\section*{Definitions and the link between the two families}

I take $x$ real and positive and $n$ an integer, and I write the Bose function and its negative derivative as
\begin{equation}
b(t)=\frac{1}{e^{t}-1},\qquad
w(t)=-b'(t)=\frac{e^{t}}{(e^{t}-1)^{2}}=\frac{1}{4\sinh^{2}(t/2)} .
\end{equation}
My conventions for the Debye function $D_n$ and the Bloch--Gr\"uneisen function $J_n$ are
\begin{equation}\label{eq:def}
D_n(x)=\frac{n}{x^{n}}\int_0^x t^{n}b(t)\,dt\quad(n\ge1),\qquad
J_n(x)=\int_0^x t^{n}w(t)\,dt\quad(n\ge2).
\end{equation}
As $t\to0$, $tb\to1$ and $t^2w\to1$, so both integrands are bounded for the stated $n$, and $D_n\to1$ as $x\to0$. I use $\zeta(s)=\sum_{m\ge1}m^{-s}$ for $s>1$, with Euler's values $\zeta(2)=\pi^2/6$ and $\zeta(4)=\pi^4/90$.

Since $w=-b'$, I can integrate $J_n$ by parts. The boundary term $t^nb(t)$ behaves as $t^{n-1}$ at the origin and vanishes there for $n\ge2$, which leaves
\begin{equation}\label{eq:link}
J_n(x)=-x^nb(x)+n\int_0^x t^{n-1}b(t)\,dt
=\frac{n}{n-1}\,x^{n-1}D_{n-1}(x)-\frac{x^n}{e^x-1}.
\end{equation}

\section*{The ascending series}

I start from the Mittag-Leffler expansion $\coth z=1/z+\sum_{m\ge1}2z/(z^2+\pi^2m^2)$, valid away from the poles of $\coth z$. With $b(t)=\tfrac12\coth(t/2)-\tfrac12$ it becomes
\begin{equation}\label{eq:ml}
t\,b(t)=1-\frac t2+2\sum_{m=1}^{\infty}\frac{u_m}{1+u_m},
\qquad u_m=\Bigl(\frac{t}{2\pi m}\Bigr)^{2}.
\end{equation}
To keep hold of the remainder, I expand each fraction by the finite geometric identity, which holds for every $u\ge0$ and every integer $r\ge1$:
\begin{equation}\label{eq:geo}
\frac{u}{1+u}=\sum_{k=1}^{r}(-1)^{k+1}u^{k}+(-1)^{r}\frac{u^{r+1}}{1+u}.
\end{equation}
The sum over $m$ of each power converges and equals $\sum_m u_m^k=\zeta(2k)(t/2\pi)^{2k}$, so
\begin{equation}\label{eq:tb}
t\,b(t)=1-\frac t2+2\sum_{k=1}^{r}(-1)^{k+1}\zeta(2k)\Bigl(\frac{t}{2\pi}\Bigr)^{2k}
+2(-1)^r\sum_{m=1}^{\infty}\frac{u_m^{r+1}}{1+u_m}.
\end{equation}
I multiply by $nt^{n-1}/x^n$ and integrate from $0$ to $x$. A power $t^j$ turns into $nx^j/(n+j)$, and therefore
\begin{equation}\label{eq:Dasc}
D_n(x)=1-\frac{n\,x}{2(n+1)}
+2n\sum_{k=1}^{r}\frac{(-1)^{k+1}\zeta(2k)}{n+2k}\Bigl(\frac{x}{2\pi}\Bigr)^{2k}+R_r .
\end{equation}
Here $R_r$ comes from the last sum of \eqref{eq:tb}. In that sum $0<1/(1+u_m)<1$ for $t>0$, which gives
\begin{equation}\label{eq:Dbound}
0<(-1)^rR_r<\frac{2n\,\zeta(2r+2)}{n+2r+2}\Bigl(\frac{x}{2\pi}\Bigr)^{2r+2}.
\end{equation}
For every $x>0$ the remainder thus has the sign of the first omitted term and a smaller magnitude.

For $J_n$ I need $t^2w=(1-t\,d/dt)(tb)$, which follows from $w=-b'$. I may differentiate \eqref{eq:tb} term by term, because the differentiated sum over $m$ converges uniformly on bounded intervals of real $t$. The operator $1-t\,d/dt$ turns $1-t/2$ into $1$, and on a function of $u_m$ it acts as $1-2u\,d/du$. It multiplies $u^k$ by $1-2k$, and on the remainder of \eqref{eq:geo} it gives
\begin{equation}
\Bigl(1-2u\frac{d}{du}\Bigr)\frac{u^{r+1}}{1+u}=-u^{r+1}g_r(u),\qquad
g_r(u)=\frac{2r+1+(2r-1)u}{(1+u)^2}.
\end{equation}
Collecting these pieces, I find
\begin{equation}
t^2w(t)=1+2\sum_{k=1}^{r}(-1)^{k}(2k-1)\zeta(2k)\Bigl(\frac{t}{2\pi}\Bigr)^{2k}
+2(-1)^{r+1}\sum_{m=1}^{\infty}u_m^{r+1}g_r(u_m).
\end{equation}
Multiplication by $t^{n-2}$ and integration from $0$ to $x$ yield
\begin{equation}\label{eq:Jasc}
J_n(x)=x^{n-1}\left[\frac{1}{n-1}
+2\sum_{k=1}^{r}\frac{(-1)^{k}(2k-1)\zeta(2k)}{n-1+2k}\Bigl(\frac{x}{2\pi}\Bigr)^{2k}\right]+S_r .
\end{equation}
For $r\ge1$ and $u>0$ the numerator of $g_r$ is positive and less than $(2r+1)(1+u)$. Hence $0<g_r<2r+1$, and the first omitted term again bounds the remainder:
\begin{equation}\label{eq:Jbound}
0<(-1)^{r+1}S_r<\frac{2(2r+1)\zeta(2r+2)}{n+2r+1}\,x^{n-1}\Bigl(\frac{x}{2\pi}\Bigr)^{2r+2}.
\end{equation}

Because $1<\zeta(2k)\le\zeta(2)$, both remainders tend to zero as $r\to\infty$ when $x<2\pi$, while the terms of both series grow without bound when $x>2\pi$. The radius of convergence is therefore $2\pi$, the distance from the origin to the nearest poles of $tb(t)$ at $t=\pm2\pi i$. The two power series continue $D_n$ and $J_n$ analytically to the complex disc $|x|<2\pi$. Inserting $\zeta(2)$ and $\zeta(4)$, I obtain in this disc
\begin{equation}\label{eq:ascending}
\begin{aligned}
D_3(x)&=1-\frac{3x}{8}+\frac{x^2}{20}-\frac{x^4}{1680}+\cdots,\\
J_3(x)&=\frac{x^2}{2}-\frac{x^4}{48}+\frac{x^6}{1440}-\cdots,\\
J_5(x)&=\frac{x^4}{4}-\frac{x^6}{72}+\frac{x^8}{1920}-\cdots.
\end{aligned}
\end{equation}

\section*{The exponential series}

For $t>0$ the geometric series in $e^{-t}$ and its derivative give
\begin{equation}
b(t)=\sum_{k=1}^{\infty}e^{-kt},\qquad w(t)=\sum_{k=1}^{\infty}k\,e^{-kt}.
\end{equation}
All terms are positive, so the monotone convergence theorem lets me integrate term by term over any part of the positive axis. At fixed $n$ the integral I need is
\begin{equation}\label{eq:Q}
Q_k(x)=\int_x^\infty t^ne^{-kt}\,dt=\frac{n!}{k^{n+1}}\,e^{-kx}\sum_{j=0}^{n}\frac{(kx)^j}{j!}.
\end{equation}
The closed form is right because it vanishes as $x\to\infty$ and its derivative telescopes to $-x^ne^{-kx}$. At $x=0$ it equals $n!/k^{n+1}$, so the complete integrals are
\begin{equation}
\int_0^\infty t^nb(t)\,dt=n!\,\zeta(n+1),\qquad J_n(\infty)=n!\,\zeta(n).
\end{equation}
In particular, $J_3(\infty)=6\zeta(3)=7.212$ and $J_5(\infty)=120\zeta(5)=124.4$.

I now write each integral in \eqref{eq:def} as the complete integral minus the part from $x$ to infinity:
\begin{equation}\label{eq:exp}
D_n(x)=\frac{n}{x^n}\Bigl[n!\,\zeta(n+1)-\sum_{k=1}^{\infty}Q_k(x)\Bigr],\qquad
J_n(x)=n!\,\zeta(n)-\sum_{k=1}^{\infty}k\,Q_k(x).
\end{equation}
Both series converge for every $x>0$, since $0<Q_k(x)<Q_k(0)$ and the sums at $x=0$ are finite. For $n=3$, with $18\zeta(4)=\pi^4/5$, they read
\begin{equation}\label{eq:D3exp}
D_3(x)=\frac{\pi^4}{5x^3}-3\sum_{k=1}^{\infty}e^{-kx}
\Bigl(\frac1k+\frac{3}{k^2x}+\frac{6}{k^3x^2}+\frac{6}{k^4x^3}\Bigr),
\end{equation}
\begin{equation}\label{eq:J3exp}
J_3(x)=6\zeta(3)-\sum_{k=1}^{\infty}e^{-kx}
\Bigl(x^3+\frac{3x^2}{k}+\frac{6x}{k^2}+\frac{6}{k^3}\Bigr).
\end{equation}

Every subtracted term is positive, so stopping at $k=K$ overestimates the function. To bound the excess I note that $t\ge x$ in \eqref{eq:Q}, whence $Q_{K+1+j}\le e^{-jx}Q_{K+1}$ for $j\ge0$. For the weighted sum I also use $K+1+j\le(K+1)(1+j)$. Summing over $j$ then gives
\begin{equation}\label{eq:tail}
\sum_{k>K}Q_k\le\frac{Q_{K+1}}{1-e^{-x}},\qquad
\sum_{k>K}kQ_k\le\frac{(K+1)\,Q_{K+1}}{(1-e^{-x})^2}.
\end{equation}

\section*{Where I switch from one series to the other}

The two expansions converge together on $0<x<2\pi$. In \eqref{eq:Dasc} and \eqref{eq:Jasc} the ratio of the magnitudes of successive terms tends to $(x/2\pi)^2$ as $k\to\infty$. In \eqref{eq:exp} it tends to $e^{-x}$, because \eqref{eq:Q} gives $Q_k=(x^ne^{-kx}/k)\,[1+O(1/k)]$ at fixed $x$. The first limit rises with $x$ and the second falls, so they cross once, where $(x/2)\,e^{x/2}=\pi$. With $W$ the principal branch of the Lambert function, defined by $We^{W}=z$, the crossing is at
\begin{equation}
\frac{x_*}{2}=W(\pi),\qquad x_*=2.147.
\end{equation}
I use the ascending series below $x_*$ and the exponential series above it. With this choice the limiting ratio of terms is at most $e^{-x_*}=0.117$, whatever $n$ and $x$ are.

The errors of the two truncated series for $J_3$ cross only a little above $x_*$, so the switch is nearly the best one even for sums as short as $r=2$ and $K=2$. I plot the amount by which each of these sums exceeds the quadrature of \eqref{eq:def}, together with its bound from \eqref{eq:Jbound} or \eqref{eq:tail}. The error of the ascending series rises with $x$ and that of the exponential series falls, and each lies close below its bound on the side of $x_*$ where I use that series.

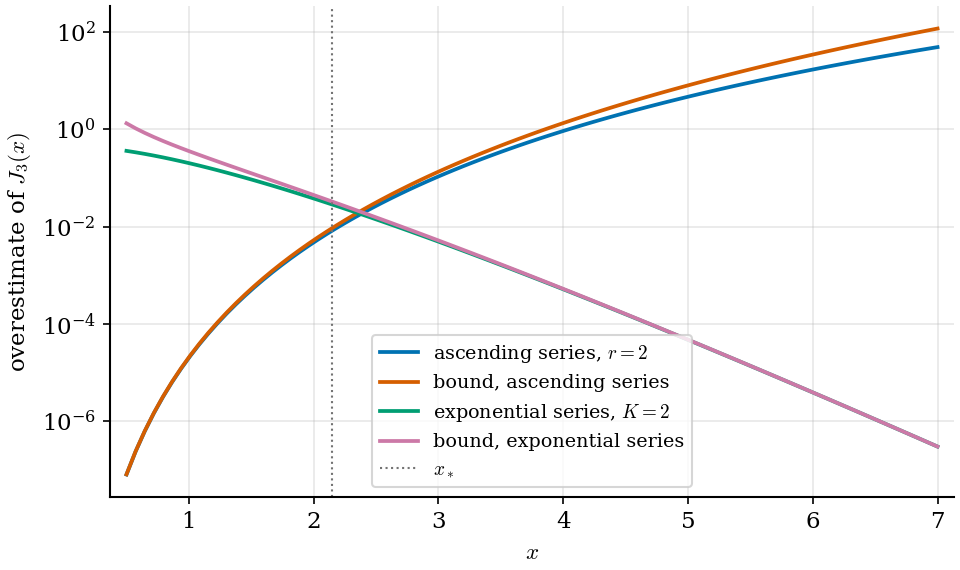

\section*{Illustration: s--d resistivity of a model of palladium}

I take an isotropic model metal with degenerate electrons on an s sheet and a d sheet of the Fermi surface, each with a constant density of states. The phonons stay in equilibrium and have the Debye spectrum $\omega=vq$ for wave numbers $0<q<q_D$. I assume that the number of pairs of s and d states joined by a wave number in $dq$ is proportional to $q\,dq$ over this whole range, and that the squared matrix element is proportional to $q$.

In the variational solution of the Boltzmann equation, the resistivity is proportional to $1/T$ times the equilibrium transition rate, weighted by the squared change of the trial function. I choose the trial function proportional to the velocity along the field on the s sheet and zero on the d sheet. The weight of an s--d transition, averaged over directions, is then independent of $q$. With $f$ the Fermi function and $z=\hbar\omega/k_BT$, the occupation factors for absorption integrate to
\begin{equation}
b(z)\int_{-\infty}^{\infty}f(\varepsilon)\,[1-f(\varepsilon+\hbar\omega)]\,d\varepsilon
=\frac{\hbar\omega\,b(z)}{1-e^{-z}}=\hbar\omega\,w(z),
\end{equation}
and emission contributes equally by detailed balance. The pair count, the matrix element and $\hbar\omega$ each supply one power of $q$, so $\rho_{sd}\propto T^{-1}\int_0^{q_D}q^3w(z)\,dq$. Changing the variable to $z$, I get
\begin{equation}\label{eq:rho}
\rho_{sd}(T)=A\Bigl(\frac{T}{\Theta}\Bigr)^{3}J_3\Bigl(\frac{\Theta}{T}\Bigr),
\qquad \Theta=\frac{\hbar vq_D}{k_B},
\end{equation}
where $A$ does not depend on temperature. By \eqref{eq:ascending}, $\rho_{sd}=(AT/2\Theta)\,[1-\Theta^2/24T^2+\cdots]$ for $T>\Theta/2\pi$. By \eqref{eq:J3exp}, $\rho_{sd}$ approaches the cubic law $6\zeta(3)A(T/\Theta)^3$ from below as $T\to0$.

To fix $\Theta$ I use the room-temperature elastic constants of Pd compiled by Blaschke, $C_{11}=227.1$ GPa, $C_{12}=176.04$ GPa and $C_{44}=71.73$ GPa, and I hold them fixed at all temperatures. I take the atomic mass $M=106.42$ amu and an assumed atom density $\nu=70\ \mathrm{nm}^{-3}$, so the numbers below belong to the model. I define its longitudinal and transverse moduli by the Voigt averages, and its Debye parameters by
\begin{equation}
\begin{gathered}
C_L=\frac{3C_{11}+2C_{12}+4C_{44}}{5},\qquad C_T=\frac{C_{11}-C_{12}+3C_{44}}{5},\\
v_{L,T}=\sqrt{\frac{C_{L,T}}{\nu M}},\qquad
\frac{3}{v^3}=\frac{1}{v_L^3}+\frac{2}{v_T^3},\qquad q_D=(6\pi^2\nu)^{1/3}.
\end{gathered}
\end{equation}
These give $v=2.34$ km/s and $\Theta=287$ K.

I compare $T_1=300$ K with $T_2=50$ K, keeping the first two terms of each sum over $k$. At $T_1$ the argument $x_1=\Theta/T_1=0.9572$ lies below $x_*$, and the three terms of $J_3$ in \eqref{eq:ascending} give $0.441121$. The bound \eqref{eq:Jbound} limits the overestimate to $0.00001456$, and quadrature of \eqref{eq:def} shows it to be $0.00001420$.

At $T_2$ the argument $x_2=\Theta/T_2=5.743$ lies above $x_*$, and \eqref{eq:J3exp} with two exponentials gives $6.155835$. The bound \eqref{eq:tail} limits the overestimate to $0.00000751$, and quadrature shows it to be $0.00000748$. The constant $A$ cancels from the ratio of resistivities, which is
\begin{equation}
\frac{\rho_{sd}(T_2)}{\rho_{sd}(T_1)}
=\Bigl(\frac{T_2}{T_1}\Bigr)^{3}\frac{J_3(x_2)}{J_3(x_1)}=0.0646.
\end{equation}

At $T_2$ the cubic law exceeds \eqref{eq:rho} by $17.2$ percent. Since $J_3$ has a positive integrand, the fractional shortfall $1-J_3(x)/6\zeta(3)$ falls monotonically with $x$, and by \eqref{eq:J3exp} with two exponentials it reaches $0.01$ at $x=9.79$. The s--d resistivity of the model therefore follows the $T^3$ law to within this fraction at temperatures below $29.3$ K.